## Pulay force and Pulay pressure in plane-wave silicon

**Question.** Silicon is described by plane waves of kinetic energy below a cutoff $E_c$. Model its energy per atom, at volume $v=xv_0$ per atom, as

$$E=\tfrac12Bv_0(x-1)^2+\Delta,\qquad \Delta=\Delta_r\,(E_r/E_c)^n ,$$

with a volume-independent basis error $\Delta$. Assume $v_0=$ 20 Å³, $n=$ 3 and $\Delta_r=$ 20 meV at $E_r=$ 200 eV. The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give the bulk modulus $B=(C_{11}+2C_{12})/3=$ 97.8 GPa. How do the Pulay force, the Pulay pressure and the relaxed lattice constant $a$ respond when $E_c$ changes from $E_r$ to 150, 300 or 400 eV?

**The Pulay term.** Let orthonormal orbitals $\psi_i=\sum_\mu c_{\mu i}\chi_\mu$ with fixed occupations $f_i$ minimise the total energy $\mathcal E$, and define the Fock operator by $\delta\mathcal E/\delta\psi_i^*=f_i\hat F\psi_i$. For canonical orbitals with energies $\varepsilon_i$, each residual $(\hat F-\varepsilon_i)\psi_i$ is orthogonal to every basis function $\chi_\mu$. Differentiate $\mathcal E-\sum_if_i\varepsilon_i(\langle\psi_i|\psi_i\rangle-1)$ with respect to a nuclear coordinate $R$. Stationarity removes the coefficient derivatives, leaving

$$\frac{d\mathcal E}{dR}=\Big\langle\frac{\partial\hat H}{\partial R}\Big\rangle+2\,\mathrm{Re}\sum_{i,\mu}f_i\,c_{\mu i}^*\Big\langle\frac{\partial\chi_\mu}{\partial R}\Big|\hat F-\varepsilon_i\Big|\psi_i\Big\rangle ,$$

where $\hat H$ includes nuclear repulsion. The negatives of the two terms are the Hellmann–Feynman and Pulay forces. Being linear in the residuals, the Pulay force is of first order in the orbital error, whereas the energy error is of second order.

Hurley's condition for its vanishing can be met in two ways. If every $\partial\chi_\mu/\partial R$ lies in the span of the basis, it is orthogonal to the residuals. If the basis depends on $R$ through centres $X_k$, the Pulay term equals $\sum_k(\partial\mathcal E/\partial X_k)\,dX_k/dR$, which is zero for optimised (floating) centres.

**Reasoning.** Plane waves in a fixed cell have $\partial\chi_\mu/\partial R=0$, so the Pulay force is zero at every cutoff.

Their number per atom, treated as continuous, is $N=v(2m_eE_c)^{3/2}/(6\pi^2\hbar^3)$. In coordinates scaled with the cell, a fixed set of plane waves is independent of $v$, so the Hellmann–Feynman theorem yields the pressure $P_N=-(\partial E/\partial v)_N$. The pressure at fixed cutoff is $P_c=-(\partial E/\partial v)_{E_c}$. Since $E_c\propto(N/v)^{2/3}$, the chain rule gives their difference, the Pulay pressure:

$$P_P=P_c-P_N=-\frac{2}{3v}\Big(\frac{\partial E}{\partial\ln E_c}\Big)_v=\frac{2n\Delta}{3v}>0 .$$

Expansion at fixed $N$ lowers the cutoff and raises $\Delta$. Relaxing to $P_N=0$ therefore compresses the crystal, to first order by

$$\frac{\delta a}{a}\approx-\frac{P_P(v_0)}{3B}\propto-E_c^{-n}.$$

The three changes should multiply the contraction by 2.37, 0.296 and 0.125, respectively.

**Calculation.** Rebuild the basis at the chosen cutoff for each volume. Then $P_N=0$ reads $x(1-x)=p$, with $p=2n\Delta/(3Bv_0)$. For $p<1/4$, the root connected to $x=1$ gives

$$\frac{\delta a}{a}=\left(\frac{1+\sqrt{1-4p}}{2}\right)^{1/3}-1 .$$

The model's results are:

| $E_c$ (eV) | $\Delta$ (meV) | $P_P(v_0)$ (GPa) | predicted $\delta a/a$ (%) | calculated $\delta a/a$ (%) |
|---|---|---|---|---|
| 150 | 47.4 | 0.760 | −0.259 | −0.261 |
| 200 | 20 | 0.320 | −0.109 | −0.110 |
| 300 | 5.93 | 0.0949 | −0.0323 | −0.0324 |
| 400 | 2.50 | 0.0401 | −0.0136 | −0.0137 |

Each contraction matches its prediction to within 2% of its value. Relaxing instead to $P_N+P_P=0$ restores $v=v_0$ at every cutoff in this model.

The first-order prediction and the calculated contraction at $P_N=0$ are compared below as functions of the cutoff, for $n=$ 3 and $\Delta_r=$ 20 meV at fixed $B$ and $v_0$. On logarithmic axes the prediction is a straight line of slope $-n$, which the calculated curve follows closely at all the tabulated cutoffs. Only well below 150 eV, as $p$ grows towards $1/4$, does the model contract markedly more than predicted.

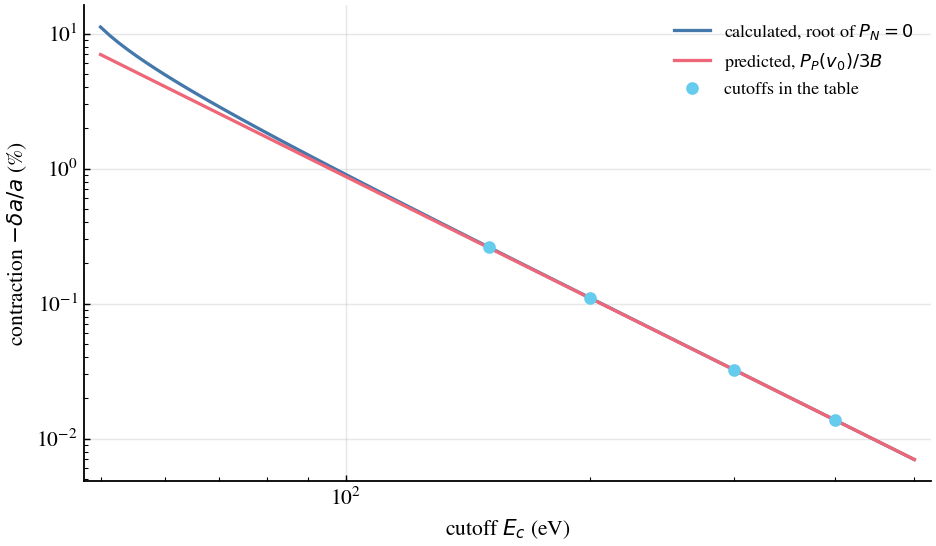

